PINCH-OFF OF A CIRCULAR LOW-BARRIER PATCH

Result

A metal contact on an n-type semiconductor has band bending Vb and depletion width W. Within a disc of radius R its barrier is lower by D. For R ≪ W this patch is pinched off when

    D/Vb > 2R/W.    (1)

Pinched off means here that the conduction-band edge, followed along the axis of the patch, starts to rise on entering the semiconductor. The highest point that an electron meets on the axis then lies inside the semiconductor, above the band edge at the patch.

Route 1 derives (1) from a Green's function in real space, with the space charge held fixed. Route 2 derives it from an expansion in Bessel modes in a layer of finite thickness, with the depletion edge free to move.

Model and conventions

The metal fills z < 0 and the semiconductor z > 0. The distance from the axis of the patch is ρ. Units are SI, q > 0 is the elementary charge, ε the static permittivity of the semiconductor and N its donor density. Barrier heights and band bending are given in volts, so the corresponding energies are qD and qVb. The value of Vb is the one far from the patch at the bias applied.

We describe the conduction-band edge Ec by

    φ(ρ, z) = [Ec(ρ, z) − Ec(bulk)]/q.

Thus φ is the electrostatic potential with its sign reversed, measured from the neutral bulk. Where φ rises, the potential energy of an electron rises and the electrostatic potential falls.

We use the depletion approximation: the charge density is qN in the depleted region and zero beyond it, and both φ and its gradient vanish at the edge of that region. With the sign convention above, Poisson's equation in the depleted region reads

    ∇²φ = qN/ε.    (2)

The barrier height fixes the band edge at the interface:

    φ(ρ, 0) = Vb − D for ρ < R,  φ(ρ, 0) = Vb for ρ > R.    (3)

We take 0 < D < Vb, so that the band edge at the patch still lies above its bulk value.

Without the patch φ depends on z alone. Integrating (2) twice from the depletion edge gives

    φ₀(z) = Vb(1 − z/W)²,  W = √(2εVb/(qN)),    (4)

for 0 ≤ z ≤ W, and φ₀ = 0 beyond. The slope of φ₀ at the interface is −2Vb/W.

With the patch we write φ = φ₀ − u, where u is the lowering of the band edge that the patch causes. Since φ₀ already accounts for the donor charge in (2), u obeys

    ∇²u = 0,  u(ρ, 0) = D for ρ < R,  u(ρ, 0) = 0 for ρ > R.    (5)

The slope of the band edge at the centre of the patch is

    S = −2Vb/W − ∂u/∂z,  taken at ρ = 0, z → 0⁺.    (6)

Pinch-off is the condition S > 0. To find S we need one more boundary condition on u, on the side away from the metal, and each route supplies its own.

Route 1: Green's function of the half-space

Step 1. The far boundary. We hold the charge in the semiconductor at the distribution it has without the patch. Then u obeys Laplace's equation in the whole half-space z > 0. We require it to be bounded and to vanish far from the patch.

Step 2. The Green's function. Let r be the point of observation, r′ a source point and r″ the mirror image of r′ in the plane z = 0. The function

    G(r, r′) = (1/4π)·[1/|r − r′| − 1/|r − r″|]

satisfies ∇′²G = −δ³(r − r′) in the half-space and vanishes when r′ lies in the plane. We apply Green's second identity to u and G in a large hemisphere resting on that plane. On the curved surface G falls as 1/r′² and its gradient as 1/r′³, so this surface contributes nothing as it recedes. On the plane the outward normal points along −z′, which leaves

    u(r) = ∫ u(r′)·(∂G/∂z′) dA′,

integrated over z′ = 0. Call d the distance between r and r′ measured parallel to the plane. The two distances in G are √(d² + (z − z′)²) and √(d² + (z + z′)²). The two terms contribute equally to the derivative at z′ = 0:

    ∂G/∂z′ = z/[2π(d² + z²)^(3/2)].    (7)

Inserting the boundary values (5) gives

    u(r) = (D/2π) ∫ z dA′/(d² + z²)^(3/2),    (8)

integrated over the patch. The integrand is the element of solid angle seen from r, so u = DΩ/(2π), where Ω is the solid angle that the patch subtends.

Step 3. The axis. For a point on the axis d is the radial coordinate of the source point, and dA′ = 2πd dd. The integral is elementary:

    u(0, z) = Dz ∫₀^R d·(d² + z²)^(−3/2) dd = D[1 − z/√(z² + R²)].

It equals D at z = 0, as (5) requires. The band edge on the axis, for 0 ≤ z ≤ W, is therefore

    φ(0, z) = Vb(1 − z/W)² − D[1 − z/√(z² + R²)].    (9)

Step 4. The slope. Differentiating (9) gives

    ∂φ/∂z = −(2Vb/W)(1 − z/W) + DR²/(z² + R²)^(3/2).    (10)

At z = 0 this becomes

    S = D/R − 2Vb/W.    (11)

The first term is the rate at which the lowering dies away with depth, and it raises the band edge. The second is the field of the uniform junction, and it lowers the band edge. The condition S > 0 is D/R > 2Vb/W, which is (1).

Step 5. The rest of the patch. The kernel (7) integrates to 1 over the whole plane, as Step 3 shows for R → ∞. Hence D − u is given by the right side of (8) integrated over the plane outside the patch. Take a point of the patch at ρ < R, divide D − u by z and let z → 0. In polar coordinates d, θ centred on that point,

    −∂u/∂z = (D/2π) ∫ dA′/d³ = (D/2π) ∫₀^2π dθ/ℓ(θ),

where ℓ(θ) is the distance from the point to the rim in the direction θ. By the theorem of intersecting chords, ℓ(θ)·ℓ(θ + π) = R² − ρ². The inequality of the arithmetic and geometric means then gives 1/ℓ(θ) + 1/ℓ(θ + π) ≥ 2/√(R² − ρ²), and so

    −∂u/∂z ≥ D/√(R² − ρ²) ≥ D/R.

The slope is thus smallest at the centre. When (1) holds, the band edge rises from every point of the patch.

Route 2: Bessel modes in a layer of finite thickness

Step 1. The far boundary. We now let the depletion edge move to z = W + s(ρ) and work to first order in s and u. On the displaced edge the parabola (4) has the value Vb·s²/W² and the slope 2Vb·s/W². The value is of second order, so the condition φ = 0 on the edge becomes

    u(ρ, W) = 0.    (12)

The condition ∂φ/∂z = 0 on the edge becomes

    s(ρ) = (W²/2Vb)·∂u/∂z,  taken at z = W.    (13)

Equations (5) and (12) determine a bounded u in the layer 0 < z < W. Equation (13) then gives the displacement of the edge.

Step 2. The modes. We separate variables in cylindrical coordinates. The axially symmetric radial solution that is regular on the axis is the Bessel function J₀(kρ), on which the radial part of the Laplacian acts as a factor −k². The factor that depends on z must then obey Z″ = k²Z. The solution with Z(0) = 1 and Z(W) = 0 is sinh[k(W − z)]/sinh(kW). A superposition of these modes is

    u(ρ, z) = ∫₀^∞ A(k)·J₀(kρ)·sinh[k(W − z)]/sinh(kW)·k dk.

Step 3. The amplitudes. At z = 0 this is a Hankel transform of order zero. Its inversion theorem, with the boundary values (5) and the identity d[xJ₁(x)]/dx = xJ₀(x), gives

    A(k) = D ∫₀^R J₀(kρ) ρ dρ = DR·J₁(kR)/k.

The lowering in the layer is therefore

    u(ρ, z) = DR ∫₀^∞ J₁(kR)·J₀(kρ)·sinh[k(W − z)]/sinh(kW) dk.    (14)

Step 4. An auxiliary integral. Start from J₀(x) = (1/π) ∫₀^π cos(x cos θ) dθ. For a > 0 we can integrate over k first:

    ∫₀^∞ J₀(kR)·e^(−ka) dk = (1/π) ∫₀^π a dθ/(a² + R²cos²θ) = 1/√(a² + R²).

Differentiating with respect to R, with J₀′ = −J₁, gives

    ∫₀^∞ k·J₁(kR)·e^(−ka) dk = R/(a² + R²)^(3/2).    (15)

Step 5. The slope. The addition theorem for sinh splits the depth factor into two parts:

    sinh[k(W − z)]/sinh(kW) = e^(−kz) − 2 sinh(kz)/(e^(2kW) − 1).

We insert this in (14), set ρ = 0, where J₀ = 1, and differentiate at z > 0:

    −∂u/∂z = DR ∫₀^∞ k·J₁(kR)·[e^(−kz) + 2 cosh(kz)/(e^(2kW) − 1)] dk.

The first part must be integrated before the limit z → 0⁺ is taken, because it needs the factor e^(−kz) to converge. By (15) it equals DR²/(z² + R²)^(3/2), which tends to D/R. The second part converges absolutely at z = 0, so there we set z = 0 directly. Equation (6) becomes

    S = (D/R)(1 + δ) − 2Vb/W,    (16)

    δ = 2R² ∫₀^∞ k·J₁(kR)/(e^(2kW) − 1) dk.    (17)

Step 6. The size of δ. Expand 1/(e^(2kW) − 1) as the geometric series Σ e^(−2nkW), with n = 1, 2, 3, …, and apply (15) to each term with a = 2nW:

    δ = 2 Σ R³/(R² + 4n²W²)^(3/2).

Every term is positive, and every term grows if R² is dropped from its denominator. With the Riemann zeta value ζ(3) = Σ 1/n³ this gives

    0 < δ < (ζ(3)/4)(R/W)³.    (18)

By (16), the condition S > 0 is

    D/Vb > (2R/W)/(1 + δ).    (19)

By (18), δ vanishes as the cube of R/W. For R ≪ W the condition (19) therefore reduces to (1). Since δ is positive, a patch that satisfies (1) also satisfies (19).

What each route assumes

Both routes rest on the following premises.

• The semiconductor is a continuum with uniform permittivity. Its donors form a uniform, continuous charge density.

• The depleted region holds no mobile carriers of either sign and ends at a sharp edge. The neutral bulk behind it is at one potential in the uniform junction.

• The interface is flat and carries a single circular patch, at whose rim the barrier changes in a step.

• The barrier heights are fixed boundary values, independent of the field, with 0 < D < Vb. The band edge φ contains no image-force term.

• Pinch-off is defined by the sign of S. No law of current flow enters, so (1) is a statement about the shape of the band edge.

Route 1 assumes in addition that the patch leaves the charge in the semiconductor unchanged. This is what permits the Green's function of a half-space. Its solution leaves a residual lowering at z = W, where the depletion approximation asks for φ = 0. At that depth the integrand of (8) is at most 1/W² and the patch has area πR², so

    0 < u(ρ, W) < DR²/(2W²).    (20)

The premise R ≪ W makes this residue small compared with D. Route 1 thus uses R ≪ W at the start, in its choice of boundary condition. Up to (8) it makes no use of the circular shape, so u = DΩ/(2π) holds for a patch of any outline.

Route 2 assumes instead that the displacement of the edge is small, |s| ≪ W, so that the edge conditions can be linearised. It uses the circular symmetry from the choice of modes onward. The premise on s can be checked against the solution. Equations (13) and (14) give

    s(ρ) = −(W²DR/2Vb) ∫₀^∞ k·J₁(kR)·J₀(kρ)/sinh(kW) dk.    (21)

With |J₀| ≤ 1, |J₁(x)| ≤ x/2 and ∫₀^∞ x² dx/sinh x = (7/2)ζ(3), it follows that

    |s|/W ≤ (7/8)·ζ(3)·(D/Vb)(R/W)².    (22)

Because D < Vb, the premise R ≪ W secures |s| ≪ W. Route 2 uses R ≪ W a second time at the end, to drop δ from (19).

The maximum principle for bounded harmonic functions connects the two solutions. The lowering of Route 1 minus that of Route 2 is harmonic in the layer, vanishes at z = 0 and obeys the bounds (20) at z = W. It therefore lies between 0 and DR²z/(2W³), and its slope at the interface lies between 0 and DR²/(2W³). By (11) and (16) that slope is Dδ/R on the axis, so δ ≤ (1/2)(R/W)³. The bound (18) agrees with this, since ζ(3)/4 is less than 1/2.

The barrier on either side of the threshold

By (1) and (4), the threshold lowering is

    Dc = 2Vb·R/W = R·√(2qN·Vb/ε).    (23)

It decreases with a smaller radius, a lighter doping or a smaller band bending.

For D > Dc the band edge on the axis starts at Vb − D > 0, rises, and has fallen to zero or below at z = W. It therefore has a maximum at some depth zs between 0 and W. There ∂²φ/∂z² ≤ 0, so (2) and the axial symmetry require equal, positive curvatures in the two lateral directions. The point is a saddle: a maximum along the axis and a minimum across it.

We define the effective lowering as Deff = Vb − φ(0, zs). The saddle lies above Vb − D. It also lies below Vb, because φ₀ < Vb and u > 0 at that depth. Hence 0 < Deff < D. With t = z/R and λ = R/W, setting (10) to zero places the saddle at the smallest positive root of

    (1 + t²)^(3/2)·(1 − λt) = D/Dc.    (24)

For D < Dc the band edge starts by falling, and (9) tells us whether it later climbs above its starting value. In the same variables,

    φ(0, z) − φ(0, 0) = [t/√(1 + t²)]·[D − Dc·g(t)],

    g(t) = (1 − λt/2)·√(1 + t²),  0 ≤ t ≤ 1/λ.

Take λ ≤ 1/2. For t ≥ √3 the first factor of g is at least 1/2 and the second at least 2, so g ≥ 1. For t ≤ √3 we use (1 − λt/2)² ≥ 1 − λt to obtain g² ≥ 1 − λt + (1 − λ√3)t². Minimising this quadratic shows that throughout the layer

    g ≥ g₀,  g₀ = √(1 − λ²/[4(1 − λ√3)]).    (25)

For D < g₀Dc the highest point on the axis is therefore the interface itself, and the full lowering D applies. The interval between g₀Dc and Dc has a relative width of order λ². For R ≪ W, criterion (1) thus also separates patches whose highest point on the axis lies at the interface from those where it lies inside the semiconductor.

Worked example: a patch in a Pt/n-Ge contact

Take a patch of radius R = 10 nm in a platinum contact on germanium with N = 10¹⁷ cm⁻³. The static dielectric constant of germanium is 16.2 (compiled value, Ioffe Institute). The band bending Vb = 0.4 V is an assumed parameter, as are the four lowerings D = 50, 150, 200 and 300 mV assumed for the patch. The platinum enters through these boundary values, and the results are those of the model.

Equation (4) gives W = 84.6 nm, so R/W = 0.118. The field of the uniform junction at the interface is 2Vb/W = 9.45 mV/nm. Criterion (1) asks for D/Vb > 0.236, that is, for a lowering above Dc = 94.53 mV.

In Route 2, equation (17) gives δ = 4.94 × 10⁻⁴, against the bound 4.96 × 10⁻⁴ from (18). The threshold (19) is then 94.48 mV. By (25), the interval between g₀Dc and Dc has a width of 0.22 percent of Dc.

The table gives the slope S from (11), the depth of the highest point on the axis from (24), and the lowering at that point from (9). The first patch has D < g₀Dc, so its highest point is at the interface.

    D (mV) | S (mV/nm) | pinched off | depth (nm) | lowering at highest point (mV)
    50 | −4.45 | no | 0 | 50
    150 | 5.55 | yes | 6.60 | 127
    200 | 10.5 | yes | 8.79 | 147
    300 | 20.5 | yes | 11.8 | 175

For the patch with D = 200 mV, the saddle lies 53.3 mV above the band edge at the interface. The residue (20) of Route 1 is at most 1.40 mV, less than a hundredth of D. In Route 2, equation (21) moves the depletion edge on the axis toward the metal by 0.609 nm, less than a hundredth of W.

The band edge on the axis falls from the interface for D = 50 mV, as it does without a patch, but for the three lowerings above Dc = 94.53 mV it first climbs to a saddle. The curves show (9) at R = 10 nm, Vb = 0.4 V and W = 84.6 nm, with the saddles from (24) marked. As D grows, the saddle moves deeper into the semiconductor and drops much less than the band edge at the interface does.

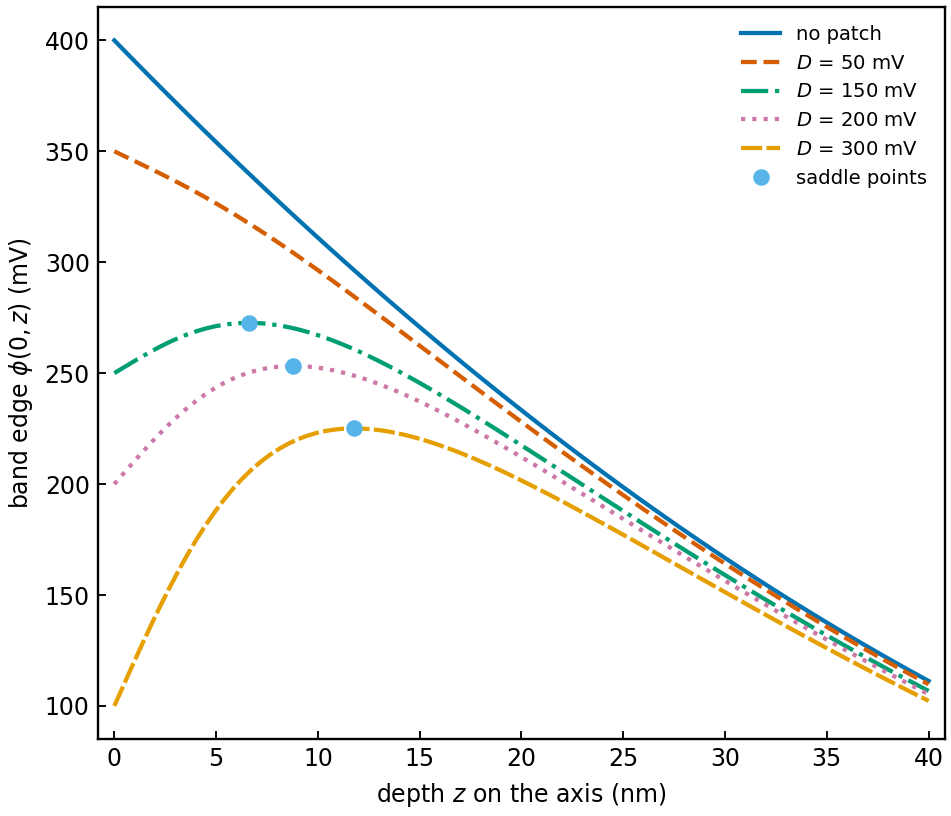

At this D and the same Vb, criterion (1) holds for radii below DW/(2Vb) = 21.2 nm at the given doping. At the given radius it holds for donor densities below εD²/(2qVb·R²) = 4.48 × 10¹⁷ cm⁻³.